## How far does a clamped AlN film thicken, and what stress does it develop?

I have a c-axis AlN film, sputtered on a thick silicon substrate, with an electrode below and above it. I know the piezoelectric coefficients of the free crystal, but the substrate holds the film laterally. Which coefficients do I have to use?

**Data**

- Film thickness $t$ = 1000 nm, electrode area $A$ = 1 mm².
- Voltage $V$ = 10 V, bottom electrode positive.
- Stiffnesses, compiled values (Oses 2018): $c_{11}$ = 410.5 GPa, $c_{12}$ = 148.5 GPa, $c_{13}$ = 98.9 GPa, $c_{33}$ = 388.5 GPa. I assign them to the film as its stiffnesses at constant electric field.
- Assumed piezoelectric coefficients: $d_{31}$ = -2 × 10⁻¹² m/V and $d_{33}$ = 5 × 10⁻¹² m/V.

**Wanted**

1. The change in film thickness at this voltage.
2. The in-plane stress at this voltage.
3. The charge that flows to the bottom electrode when the electrodes are shorted and the substrate is bent so that the film strains by $S_1$ = 10⁻⁴ along one in-plane axis and by $S_2=0$ along the other.

---

## Answer

You need two effective coefficients: $e_{31,f}$ for the stress and the bending charge, and $d_{33,f}$ for the thickness. Both follow from one condition: the substrate fixes the in-plane strains, while the top surface is free.

### Conventions and premises

Axis 3 is the c axis and points from the substrate to the free surface. Tensile stress and extension are positive. The field is $E_3=V/t$, positive when the bottom electrode is positive. $D_3$ is the charge per unit reference area that flows to the bottom electrode, counted from the unstrained film at zero voltage. All stiffnesses $c_{ij}$ and compliances $s_{ij}$ are those at constant field.

The film is laterally uniform, its grains share one c axis and one polarity, and the electrodes have no stiffness. AlN has a sixfold axis along c, so by Hermann's theorem its tensors up to rank four do not change under rotation about c. Grains that differ only in azimuth therefore act as one homogeneous film.

With $E_1=E_2=0$ and no shear imposed, the linear equations are

$$T_1=c_{11}S_1+c_{12}S_2+c_{13}S_3-e_{31}E_3$$

$$T_3=c_{13}(S_1+S_2)+c_{33}S_3-e_{33}E_3$$

$$D_3=e_{31}(S_1+S_2)+e_{33}S_3+\varepsilon^S_{33}E_3$$

### Step 1: eliminate the thickness strain

The top surface carries no load, and equilibrium carries this condition through the uniform film: $T_3=0$. Hence

$$S_3=\frac{e_{33}}{c_{33}}E_3-\frac{c_{13}}{c_{33}}(S_1+S_2).$$

Insert this into the other two equations:

$$T_1=\left(c_{11}-\frac{c_{13}^2}{c_{33}}\right)S_1+\left(c_{12}-\frac{c_{13}^2}{c_{33}}\right)S_2-e_{31,f}E_3$$

$$D_3=e_{31,f}(S_1+S_2)+\left(\varepsilon^S_{33}+\frac{e_{33}^2}{c_{33}}\right)E_3$$

The same combination appears in both:

$$e_{31,f}=e_{31}-\frac{c_{13}}{c_{33}}e_{33}.$$

For a rigid substrate $S_1=S_2=0$, and the thickness strain per field is

$$d_{33,f}=\frac{S_3}{E_3}=\frac{e_{33}}{c_{33}}.$$

### Step 2: express both through your $d$ coefficients

A free crystal has the strain $d_{31}E_3$ along axes 1 and 2 and $d_{33}E_3$ along axis 3, at zero stress. Setting $T_1=T_3=0$ for these strains gives

$$e_{31}=(c_{11}+c_{12})d_{31}+c_{13}d_{33},\qquad e_{33}=2c_{13}d_{31}+c_{33}d_{33}.$$

In $e_{31,f}$ the terms with $d_{33}$ cancel:

$$e_{31,f}=\left(c_{11}+c_{12}-\frac{2c_{13}^2}{c_{33}}\right)d_{31},\qquad d_{33,f}=d_{33}+\frac{2c_{13}}{c_{33}}d_{31}.$$

To get the compliance form, apply equal stresses $T_1=T_2=T$ with $T_3=0$ and $E_3=0$. Then $S_1=S_2=(s_{11}+s_{12})T$ and $S_3=2s_{13}T$. The stiffness equations for the same state give

$$\frac{s_{13}}{s_{11}+s_{12}}=-\frac{c_{13}}{c_{33}},\qquad \frac{1}{s_{11}+s_{12}}=c_{11}+c_{12}-\frac{2c_{13}^2}{c_{33}}.$$

Therefore

$$\boxed{e_{31,f}=\frac{d_{31}}{s_{11}+s_{12}}=e_{31}-\frac{c_{13}}{c_{33}}e_{33}}$$

$$\boxed{d_{33,f}=d_{33}-\frac{2s_{13}}{s_{11}+s_{12}}d_{31}=\frac{e_{33}}{c_{33}}}$$

### Step 3: the coefficients in numbers

The unit conversion is 1 Pa·m/V = 1 C/m². The stiffness ratio is $c_{13}/c_{33}$ = 0.255, and the biaxial combination is

$c_{11}+c_{12}-2c_{13}^2/c_{33}$ = 509 GPa.

With the assumed $d$ coefficients,

- $e_{31}$ = −0.624 C/m² and $e_{33}$ = 1.55 C/m²,
- $e_{31,f}$ = 509 GPa × (-2 × 10⁻¹² m/V) = −1.02 C/m²,
- $d_{33,f}$ = 5 × 10⁻¹² m/V + 2 × 0.255 × (-2 × 10⁻¹² m/V) = 3.98 × 10⁻¹² m/V.

These are results for the model film, since they rest on assumed piezoelectric coefficients.

### Step 4: your three quantities

**1. Thickness change.** Since $S_3=d_{33,f}V/t$, the thickness cancels:

$$\Delta t=S_3t=d_{33,f}V.$$

This gives $\Delta t$ = 3.98 × 10⁻¹² m/V × 10 V = 0.0398 nm. The film thickens.

**2. In-plane stress.** The field is $E_3$ = 10 V / 1000 nm = 1.00 × 10⁷ V/m. With $S_1=S_2=0$,

$$T_1=T_2=-e_{31,f}E_3,$$

which is 10.2 MPa. The positive sign means tension.

**3. Bending charge.** Shorted electrodes set $E_3=0$, so

$$Q=A\,e_{31,f}(S_1+S_2).$$

This gives $Q$ = 1 mm² × (−1.02 C/m²) × 10⁻⁴ = −1.02 × 10⁻¹⁰ C on the bottom electrode. The top electrode receives the opposite charge.

### Why the clamp reduces the thickness change

Compare the clamped film with a free one at the same voltage:

| Quantity | Free film | Clamped film |
|---|---|---|
| In-plane strain | −2.00 × 10⁻⁵ | 0 |
| In-plane stress (MPa) | 0 | 10.2 |
| Thickness change (nm) | 0.0500 | 0.0398 |

The free film would contract laterally, because $d_{31}E_3<0$. The substrate prevents this by pulling the film outward, hence the tension. That tension thins the film through $s_{13}<0$, and the thinning is subtracted from the expansion $d_{33}E_3$.

The thickness change of the clamped film falls further below that of the free film as $d_{31}$ becomes more negative, and the two meet at $d_{31}=0$. The plot shows both against $d_{31}$ at $V$ = 10 V, with $d_{33}$ = 5 × 10⁻¹² m/V and the stiffnesses held fixed.

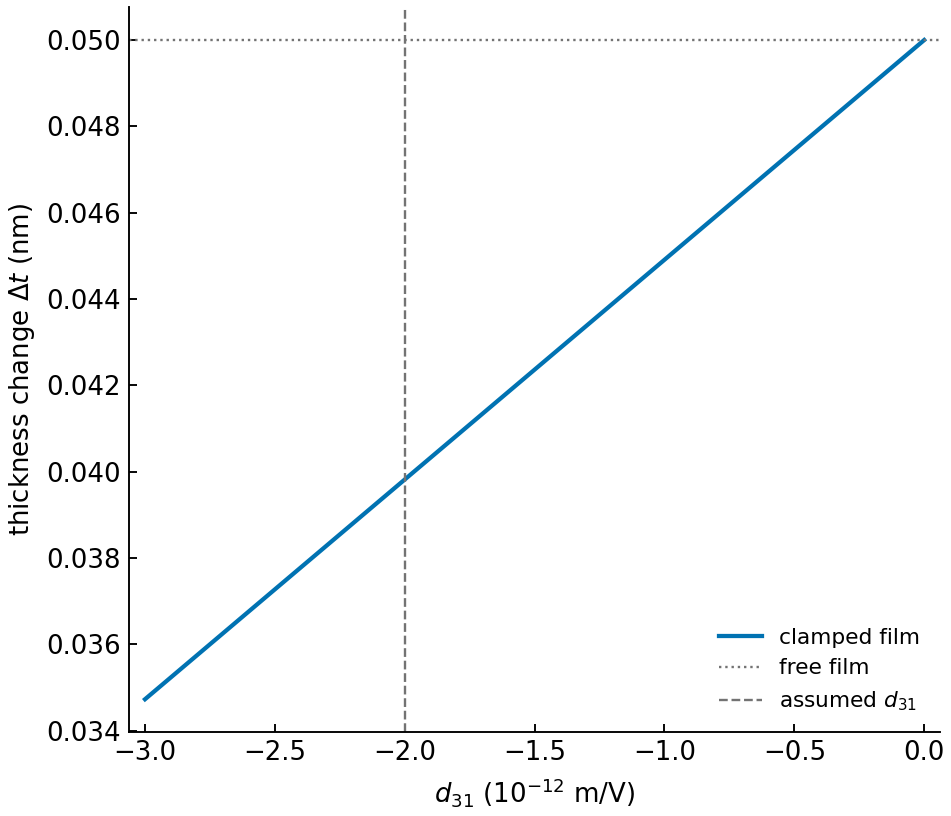

You can check the numbers along this route. The compliances are $s_{11}+s_{12}$ = 0.00197 GPa⁻¹ and $s_{13}$ = −5.00 × 10⁻⁴ GPa⁻¹. The two contributions to the thickness change are then

- from the field, $d_{33}V$ = 0.0500 nm,
- from the tension, $2s_{13}T_1t$ = −0.0102 nm.

Their sum is 0.0398 nm, which agrees with part 1. Using $d_{33}$ for the clamped film would overstate its thickness change by 25.6 percent.

The bulk $e_{31}$ would fail for a different reason: it gives the stress per field when **all** strains are held at zero, including $S_3$. Your film is free to change its thickness, and this changes the coefficient from −0.624 C/m² to −1.02 C/m².